# Transient nucleation and incubation time in a phase-change mark

**Conventions.** A cluster holds $n$ building units of volume $v$. $c(n,t)$ is the number of clusters per volume and per unit of $n$. $W(n)$ is the work to form a cluster from the amorphous phase, $\Delta\mu>0$ the free energy released per crystallised unit, $\sigma$ the interface energy per area. $\beta(n)$ is the rate at which one cluster gains a unit. An asterisk marks the top of the barrier. $T$ is constant during nucleation, and $n$ is treated as continuous where derivatives appear.

## Problem 1: the barrier top

Clusters are spheres, so that

$$W(n)=-n\,\Delta\mu+A\,n^{2/3},\qquad A=\sigma\,(36\pi v^2)^{1/3}.$$

Find $n^*$, $W^*$, the Zeldovich factor $Z$ defined by $Z^2=-W''(n^*)/(2\pi k_BT)$, and the width $L$ of the region in which the quadratic expansion of $W$ lies within $k_BT$ of $W^*$.

**Solution.** The slope vanishes at

$$-\Delta\mu+\tfrac23A\,n^{-1/3}=0\;\Rightarrow\; n^*=\left(\frac{2A}{3\Delta\mu}\right)^3 .$$

Insert $A=\tfrac32\Delta\mu\,n^{*1/3}$ into $W$ and into $W''=-\tfrac29A\,n^{-4/3}$:

$$W^*=\tfrac12n^*\Delta\mu,\qquad W''(n^*)=-\frac{\Delta\mu}{3n^*},\qquad Z^2=\frac{\Delta\mu}{6\pi k_BT\,n^*}.$$

With $x=n-n^*$ the quadratic expansion reads

$$\frac{W}{k_BT}=\frac{W^*}{k_BT}-\pi Z^2x^2 .$$

The drop equals $k_BT$ at $x=\pm1/(\sqrt\pi Z)$. Hence

$$L=\frac{2}{\sqrt\pi\,Z}.$$

## Problem 2: the rate equation and the steady rate

Clusters gain and lose single units. Detailed balance holds with respect to $C(n)=C_0\,e^{-W(n)/k_BT}$, where $C_0=1/v$. Write the flux in terms of $y=c/C$. Then find the steady rate $J_s$ for $y\to1$ far below $n^*$ and $y\to0$ far above it. Use the quadratic barrier, extended to all $x$, and $\beta=\beta^*$.

**Solution.** Let $\alpha(n+1)$ be the loss rate of a cluster of $n+1$ units. The net flux from $n$ to $n+1$ is

$$J=\beta(n)c(n)-\alpha(n+1)c(n+1).$$

Detailed balance gives $\beta(n)C(n)=\alpha(n+1)C(n+1)$, so

$$J=\beta(n)C(n)\,[y(n)-y(n+1)]\;\to\;-\beta C\,\frac{\partial y}{\partial n}.$$

Conservation, $\partial c/\partial t=-\partial J/\partial n$, then yields

$$C\,\frac{\partial y}{\partial t}=\frac{\partial}{\partial n}\left(\beta C\,\frac{\partial y}{\partial n}\right).$$

In the steady state $J=J_s$ for every $n$. Divide by $\beta C$ and integrate; $y$ falls by 1 in total:

$$1=J_s\int_{-\infty}^{\infty}\frac{e^{-\pi Z^2x^2}}{\beta^*C^*}\,dx=\frac{J_s}{Z\beta^*C^*}
\;\Rightarrow\; J_s=Z\beta^*C^*,\qquad C^*=C_0e^{-W^*/k_BT}.$$

Integrating from $x$ upwards instead gives the steady profile

$$y_s(x)=\tfrac12\,\mathrm{erfc}(\sqrt\pi Zx).$$

At the edges $x=-L/2$ and $x=+L/2$ it takes the values 0.921 and 0.0786.

## Problem 3: filling the barrier region

Model the transient by a slab of width $L$ around $n^*$:

- inside the slab, $C=C^*$ and $\beta=\beta^*$;
- at the lower edge $y=1$ for $t>0$;
- at the upper edge $y=0$;
- at $t=0$ the slab holds no clusters.

The edge values 1 and 0 replace those of the steady profile in Problem 2. Find $y$ and its slowest relaxation time $\tau$.

**Solution.** Let $\xi=x+L/2$ run from 0 to $L$. With constant coefficients the rate equation becomes

$$\frac{\partial y}{\partial t}=\beta^*\frac{\partial^2y}{\partial\xi^2}.$$

Its steady solution with these edge values is $1-\xi/L$. The remainder vanishes at both edges, so it is a sum of $\sin(m\pi\xi/L)$, $m=1,2,\dots$ Each sine decays at the rate

$$\beta^*\left(\frac{m\pi}{L}\right)^2=\frac{m^2}{\tau},\qquad \tau=\frac{L^2}{\pi^2\beta^*}=\frac{4}{\pi^3\beta^*Z^2}.$$

The empty start requires the sines to cancel $1-\xi/L$ at $t=0$. With $u=\xi/L$ the coefficients are

$$2\int_0^1(1-u)\sin(m\pi u)\,du=\frac{2}{m\pi}.$$

Therefore

$$y(\xi,t)=1-\frac{\xi}{L}-\sum_{m\ge1}\frac{2}{m\pi}\sin\frac{m\pi\xi}{L}\,e^{-m^2t/\tau}.$$

The term $m=1$ decays most slowly, with time constant $\tau$.

## Problem 4: the transient nucleation rate

A cluster counts as a nucleus when it leaves the slab at $\xi=L$. Find the ratio of the exit flux to its steady value, and its form at short times. State how the result is joined to $J_s$ of Problem 2.

**Solution.** The exit flux is $-\beta^*C^*\,\partial y/\partial\xi$ at $\xi=L$. There $\cos(m\pi)=(-1)^m$, so

$$-\beta^*C^*\left.\frac{\partial y}{\partial\xi}\right|_{L}=\frac{\beta^*C^*}{L}\left[1+2\sum_{m\ge1}(-1)^me^{-m^2t/\tau}\right].$$

The slab's own steady flux is

$$\frac{\beta^*C^*}{L}=\frac{\sqrt\pi}{2}\,Z\beta^*C^*,$$

which is 0.886 times the steady rate of the quadratic barrier. The slab therefore supplies the time dependence, and Problem 2 supplies the amplitude. This closure is a premise of the model:

$$\boxed{J(t)=J_s\left[1+2\sum_{m\ge1}(-1)^me^{-m^2t/\tau}\right],\qquad t>0}$$

For short times apply Poisson's summation formula to the sum over all integers $m$:

$$\sum_{m=-\infty}^{\infty}(-1)^me^{-m^2t/\tau}=\sqrt{\frac{\pi\tau}{t}}\sum_{k=-\infty}^{\infty}e^{-\pi^2(k+1/2)^2\tau/t}.$$

The terms $k$ and $-k-1$ are equal, so

$$\frac{J(t)}{J_s}=2\sqrt{\frac{\pi\tau}{t}}\sum_{k\ge0}e^{-(2k+1)^2\pi^2\tau/(4t)}.$$

Two consequences follow.

- Every term is positive, so $J>0$ for $t>0$. As $t\to0$ the factor $e^{-\pi^2\tau/(4t)}$ drives $J$ to zero faster than any power of $t$.
- In the first series the terms alternate and shrink, starting with a negative one. Hence $J<J_s$ at every finite time.

## Problem 5: the number of nuclei and the incubation time

Find the number of nuclei per volume, $N(t)=\int_0^tJ\,dt'$, and its long-time line. Express the intercept of that line on the time axis through $\beta^*$, $n^*$ and $\Delta\mu$.

**Solution.** Integrate term by term from $t_0>0$ to $t$, then let $t_0\to0$. The integrated series carries the factor $1/m^2$ and converges uniformly, so the limit may be taken inside the sum:

$$N(t)=J_s\left[t+2\tau\sum_{m\ge1}\frac{(-1)^m}{m^2}\left(1-e^{-m^2t/\tau}\right)\right].$$

The constant sum follows from $\sum1/m^2=\pi^2/6$. Twice the even terms minus all terms gives

$$\sum_{m\ge1}\frac{(-1)^m}{m^2}=\left(\frac12-1\right)\frac{\pi^2}{6}=-\frac{\pi^2}{12}.$$

Hence

$$\boxed{N(t)=J_s\left[t-\frac{\pi^2\tau}{6}-2\tau\sum_{m\ge1}\frac{(-1)^m}{m^2}e^{-m^2t/\tau}\right]}$$

For $t\gg\tau$ the exponentials vanish and

$$N(t)\to J_s(t-\theta),\qquad \theta=\frac{\pi^2\tau}{6}.$$

This $\theta$ is the incubation time. With $\tau$ from Problem 3 and $Z^2$ from Problem 1,

$$\theta=\frac{2}{3\pi\beta^*Z^2}=\frac{4k_BT\,n^*}{\beta^*\Delta\mu}.$$

The last sum in $N(t)$, with its minus sign, is positive: its terms alternate, shrink and start positive. The count thus approaches its line from above, and nuclei exist before $t=\theta$. At $t=\theta$ the rate has reached 0.617 of $J_s$, and the count is 0.385 $J_s\tau$.

The product of steady rate and incubation time is

$$J_s\theta=\frac{2C^*}{3\pi Z}.$$

It is the number of nuclei per volume that a long transient costs relative to steady nucleation. The attachment rate $\beta^*$ has cancelled.

## Problem 6: a melt-quenched mark under a laser pulse

Treat a model of a melt-quenched Ge$_2$Sb$_2$Te$_5$ mark. The amorphous mark is a disc of diameter 300 nm and thickness 20 nm. A laser pulse brings it at once to a uniform 600 K and holds it there until the pulse ends. The quench has left no clusters in the barrier region. The volume available for nucleation stays equal to the disc volume $V$, and nuclei form independently of each other.

The material parameters are assumed:

| Parameter | Assumed value |
|---|---|
| unit volume $v$ | 0.03 nm³ |
| driving force $\Delta\mu$ | 0.05 eV |
| interface energy $\sigma$ | 0.085 J/m² |
| attachment rate $\beta^*$ | 10¹⁰ s⁻¹ |

(a) Find the barrier, $\tau$, $\theta$ and $J_s$.
(b) Find the mean number of nuclei at the end of pulses of 5, 10, 20 and 50 ns.
(c) Which pulse length gives a mean of one nucleus?
(d) How do the answers change with $\beta^*$?

**Solution (a).** Problem 1 gives

- $n^*=$ 36.0 units,
- $W^*=$ 0.901 eV, or 17.4 $k_BT$,
- $Z=$ 0.0377 and $L=$ 29.9 units.

The half-width $L/2$ is smaller than $n^*$, so the slab lies at positive $n$. Problems 2, 3 and 5 give

- $J_s=$ 3.42 × 10²⁹ m⁻³ s⁻¹,
- $\tau=$ 9.06 ns,
- $\theta=$ 14.9 ns.

In the whole mark the steady rate is $J_sV=$ 0.484 ns⁻¹.

**Solution (b).** The mean number at pulse end $t_p$ is $VN(t_p)$. The sums are cut after $m=30$; since they alternate with shrinking terms, the remainder is below the first omitted term. Independent nuclei follow Poisson statistics, so the mark has no nucleus with probability $P_0=e^{-VN(t_p)}$.

| $t_p$ (ns) | $J(t_p)/J_s$ | steady count $VJ_st_p$ | transient count $VN(t_p)$ | $P_0$ |
|---|---|---|---|---|
| 5 | 0.0546 | 2.42 | 0.0229 | 0.977 |
| 10 | 0.361 | 4.84 | 0.508 | 0.601 |
| 20 | 0.780 | 9.67 | 3.43 | 0.0324 |
| 50 | 0.992 | 24.2 | 17.0 | 4.10 × 10⁻⁸ |

At the shortest pulse the steady formula predicts more than one nucleus, while the transient count is below one tenth. At the longest pulse the two counts differ by 7.17. The long-time value of this difference is $VJ_s\theta=$ 7.21.

**Solution (c).** Solve $VN(t_1)=1$ numerically with the full series:

$$t_1=\ \text{12.4 ns}.$$

Steady nucleation from the start would give $1/(J_sV)=$ 2.07 ns. The long-time line would give $\theta+1/(J_sV)=$ 17.0 ns. The transient result lies between them. It is also shorter than $\theta$, since the mean count grows with time and at $t=\theta$ is 1.69, which exceeds one.

Solving $VN(t_1)=1$ means finding where the transient count crosses the level of one nucleus. The figure shows this count against pulse length, with the steady count and the long-time line, for the mark at 600 K with $\beta^*=$ 10¹⁰ s⁻¹ and the other parameters as in the table. The steady count crosses the level first, the transient count next and the long-time line last; the transient count then approaches that line from above.

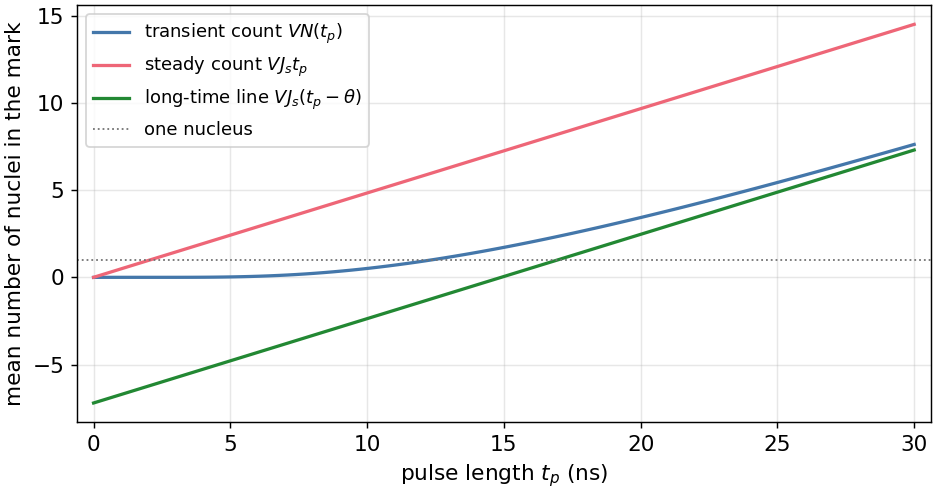

**Solution (d).** Keep $T$, $\Delta\mu$, $\sigma$ and $v$ fixed. Then $\tau$ and $\theta$ vary as $1/\beta^*$ and $J_s$ as $\beta^*$, so $VJ_s\tau$ is unchanged. The condition of part (c) can be written

$$VJ_s\tau\left[s_1-\frac{\pi^2}{6}-2\sum_{m\ge1}\frac{(-1)^m}{m^2}e^{-m^2s_1}\right]=1,\qquad s_1=\frac{t_1}{\tau}.$$

Its root $s_1=$ 1.36 does not depend on $\beta^*$. Hence $t_1=s_1\tau$ varies as $1/\beta^*$: doubling the attachment rate halves the pulse needed for a mean of one nucleus. The loss of nuclei in a long pulse, $VJ_s\theta$, stays the same.